# What is the electro-osmotic slip around an oxide-covered titanium cylinder in a uniform field?

**Question.** A long titanium cylinder of radius 10 µm carries a TiO₂ film 5 nm thick. It is uncharged as a whole and is held fixed in a 1:1 electrolyte at 298 K, with 6 × 10²³ ions of each sign per m³. At $t=0$ a uniform field of 1000 V/m, perpendicular to the axis, is switched on. No charge passes between metal and liquid.

For the liquid I use a model electrolyte with an assumed relative permittivity of 80, an assumed viscosity of 0.001 Pa s and an assumed diffusivity of 10⁻⁹ m²/s for both ions. The film is assumed to be rutile with its $c$ axis along the surface normal.

What slip velocity does the liquid have along the surface once charging is over, and how long does charging take? What changes for a sphere of the same radius with the same film? What is the mean slip if the field alternates at 1000 Hz with the same amplitude?

---

**Answer.**

## Conventions and premises

The angle $\theta$ is measured from the direction of the applied field $E$, and $u_\theta$ is positive towards increasing $\theta$. The potential in the neutral liquid outside the diffuse layer is $\Phi$. The metal is an equipotential. Its potential equals that of the undisturbed midplane by symmetry, and this value is set to zero. The zeta potential $\zeta$ is the potential at the outer face of the film minus $\Phi$ at $r=a$.

The premises are:

- The Debye length $\lambda_D$ and the film thickness $d$ are small compared with $a$.
- The diffuse layer responds linearly to $\zeta$.
- The oxide surface has no fixed charge, and the film is a linear dielectric without space charge.
- The film is the one capacitance in series with the diffuse layer.
- The neutral liquid has a uniform conductivity $\sigma$. Surface conduction and convection of ions are left out.
- The field changes slowly compared with the time $\lambda_D^2/D$.

The slip follows from the force balance in the diffuse layer. Let $x$ be the distance from the film and $\psi=\zeta e^{-x/\lambda_D}$ the excess potential. The charge density is $-\varepsilon\psi''$, where $\varepsilon$ is the permittivity of the liquid and primes denote derivatives with respect to $x$. The pressure $\tfrac12\varepsilon\psi'^2$ balances the normal electric force, and it also balances the force from the variation of $\psi$ along the surface. The tangential field $E_\theta$ outside the layer remains as the driving force:

$$\eta u''=\varepsilon\psi''E_\theta .$$

With $u=0$ at the film and $u'\to0$ outside the layer, two integrations give the Helmholtz–Smoluchowski slip

$$u_\theta=-\frac{\varepsilon\zeta}{\eta}E_\theta .$$

## A wrong attempt, ending in a wrong answer

**The following four lines lead to a false result for the steady state.**

**W1.** The metal is an equipotential, so in the steady state $\Phi(a,\theta)=0$.

**W2.** The solution of Laplace's equation with this boundary value and the far field $E$ is
$$\Phi=-E\left(r-\frac{a^2}{r}\right)\cos\theta .$$

**W3.** At the surface this gives $E_r=2E\cos\theta$ and $E_\theta=0$.

**W4.** The normal field charges the diffuse layer and creates some $\zeta(\theta)$. The slip is nevertheless $-\varepsilon\zeta E_\theta/\eta=0$, whatever the film does.

**Wrong answer:** there is no steady electro-osmotic slip.

## The symptom

W3 contains a normal field, and a normal field in a conducting liquid carries a current. The Debye length and the conductivity are

$$\lambda_D=\sqrt{\frac{\varepsilon k_BT}{2ne^2}},\qquad
\sigma=\frac{2ne^2D}{k_BT}=\frac{\varepsilon D}{\lambda_D^2},$$

where $n$ is the number density of each ion. Here $\lambda_D$ is 9.73 nm. At $\theta=0$ the current density $2\sigma E$ is 15.0 A/m², although no charge can cross the film.

This current has to accumulate as charge in the diffuse layer, with the opposite charge on the metal. If the field of W2 persisted, the voltage across film and diffuse layer at $\theta=0$ would grow at 255 V per second without end. The undisturbed potential difference over the whole diameter is 20.0 mV.

W1 meanwhile demands that the same voltage stay at zero. A field that keeps charging the surface cannot be the steady field.

## The faulty line

The fault is in **W1**. The metal is indeed an equipotential, but $\Phi(a,\theta)$ is the potential on the other side of the film and the diffuse layer. It equals the metal's potential when these two layers carry no voltage, which is the case at $t=0$. W2 and W3 therefore describe the initial field. W4 uses this initial field as if it were the steady one.

## The mended derivation

**1. Voltage across the two layers.** Integrating the charge density over the diffuse layer gives a charge $-\varepsilon\zeta/\lambda_D$ per area. The metal carries the opposite charge. Across a film of permittivity $\varepsilon_f$ this produces the voltage

$$\frac{\varepsilon\zeta}{\lambda_D}\frac{d}{\varepsilon_f}=\delta\,\zeta,\qquad
\delta=\frac{\varepsilon d}{\varepsilon_f\lambda_D}.$$

The total voltage from metal to neutral liquid is thus

$$-\Phi(a,\theta)=(1+\delta)\,\zeta ,$$

and the capacitance per area of the two layers in series is $C=\varepsilon/[\lambda_D(1+\delta)]$.

**2. The field at any stage of charging.** Let the far field be $E f(t)$, with $f=1$ after switching on a constant field. Take $p=1$ for the cylinder and $p=2$ for the sphere. A solution of Laplace's equation with this far field is

$$\Phi=-E\left[f\,r+\left(\frac{p+1}{p}\,y-f\right)\frac{a^{p+1}}{r^{p}}\right]\cos\theta ,$$

where $y(t)$ measures the state of charge. At $r=a$ it gives

$$-\Phi=\frac{p+1}{p}\,Ea\,y\cos\theta,$$

$$E_r=(p+1)E\,(f-y)\cos\theta,$$

$$E_\theta=-\frac{p+1}{p}\,E\,y\sin\theta .$$

For $f=1$ and $y=0$ this is the conducting field of the wrong attempt. For $f=y=1$ the normal field vanishes, and the field lines are those around an insulator.

**3. Charging.** The current leaving the surface region is $\sigma E_r$ per area. It removes positive charge from the diffuse layer, so the charge on the metal side grows as

$$C\,\frac{d}{dt}\left[-\Phi(a,\theta)\right]=\sigma E_r .$$

The angular factor $\cos\theta$ cancels, which leaves

$$\tau\frac{dy}{dt}=f-y,\qquad
\tau=\frac{Ca}{p\,\sigma}=\frac{\lambda_D a}{p\,D\,(1+\delta)} .$$

For $\delta=0$ the charging time is $\lambda_Da/D$ for the cylinder and $\lambda_Da/(2D)$ for the sphere. After a constant field is switched on at $t=0$, with $y(0)=0$,

$$y=1-e^{-t/\tau}.$$

**4. Slip.** Step 1 gives $\zeta=-\Phi(a,\theta)/(1+\delta)$. Inserting this and $E_\theta$ into the slip formula yields

$$u_\theta=\frac{(p+1)^2}{2p^2}\,\frac{\varepsilon aE^2}{\eta(1+\delta)}\,y^2\sin2\theta .$$

One factor $y$ comes from the zeta potential and the other from the tangential field. In the steady state $y=1$, so

$$\boxed{u_\theta=\frac{2\,\varepsilon aE^2}{\eta(1+\delta)}\sin2\theta}\quad\text{(cylinder)},$$

$$\boxed{u_\theta=\frac{9}{8}\,\frac{\varepsilon aE^2}{\eta(1+\delta)}\sin2\theta}\quad\text{(sphere)}.$$

The slip is quadrupolar. On both sides the liquid runs along the surface from $\theta=0$ and $\theta=\pi$ towards the equator. Reversing $E$ leaves the direction of the slip unchanged, since $E$ enters squared.

**5. Alternating field.** For $f=\cos\omega t$ the periodic solution of the charging equation is

$$y=\frac{\cos\omega t+\omega\tau\sin\omega t}{1+\omega^2\tau^2}.$$

The mean of $y^2$ over one period is

$$\langle y^2\rangle=\frac{1}{2}\,\frac{1}{1+\omega^2\tau^2}.$$

This factor multiplies the steady slip, with $E$ now the amplitude of the field.

## The size of the error for this cylinder

For rutile the compiled static dielectric constant parallel to $c$ is 170 (Crystal data cards). With the assumed orientation of the film this is the component that enters $\varepsilon_f$. The results below belong to this model of film and liquid.

The capacitance ratio is

$$\delta=\frac{\varepsilon d}{\varepsilon_f\lambda_D}=$$ 0.242.

The film thus multiplies the steady slip by $1/(1+\delta)$, which is 0.805, compared with $\delta=0$. The largest zeta potential on the cylinder, $2Ea/(1+\delta)$, is 16.1 mV. This is below $k_BT/e$, which is 25.7 mV. Both $\lambda_D$ and $d$ are less than one hundredth of the radius.

The charging time is 0.0783 ms for the cylinder and 0.0392 ms for the sphere. The slip is largest in magnitude where $|\sin2\theta|=1$, for instance at $\theta=\pi/4$. There the two treatments give:

| Case | Wrong attempt (µm/s) | Mended result (µm/s) |
|---|---|---|
| Cylinder, constant field, after charging | 0 | 11.4 |
| Sphere, constant field, after charging | 0 | 6.42 |
| Cylinder, alternating field, mean | 0 | 4.59 |
| Sphere, alternating field, mean | 0 | 3.03 |

In the first two rows the zero comes from W4. In the last two it comes from using the conducting field at every instant of the cycle.

For the cylinder in a constant field the wrong attempt therefore misses 11.4 µm/s at $\theta=\pi/4$. Its relative error is $-1$: the entire slip is lost. A different film thickness changes $\delta$ and hence the missing speed, but the relative error stays at $-1$.

The time dependence shows where the zero belongs. At $t=0$ the layers are uncharged, $y=0$, and the slip does vanish. At $t=\tau\ln2$, which is 0.0543 ms for the cylinder, $y=1/2$ and the slip has reached one quarter of its final value. The wrong attempt reports the starting value of the flow as its steady value.

Step 4 gives the slip during charging, plotted here at $\theta=\pi/4$ for a cylinder and a sphere of radius 10 µm, each with a film of 5 nm, in a constant field of 1000 V/m. Both curves start at zero, the value of the wrong attempt, and level off at the steady slip. The sphere is ahead at first, and the cylinder overtakes it at 0.0860 ms.

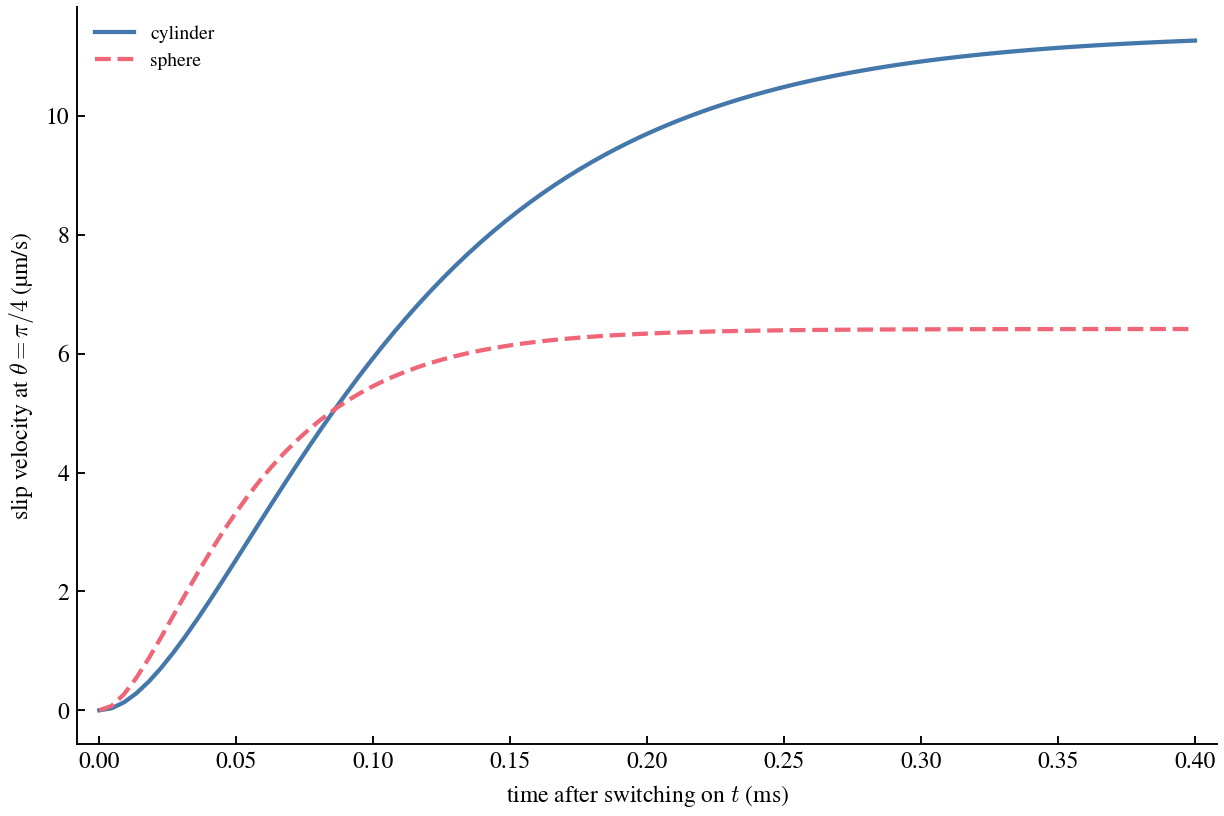

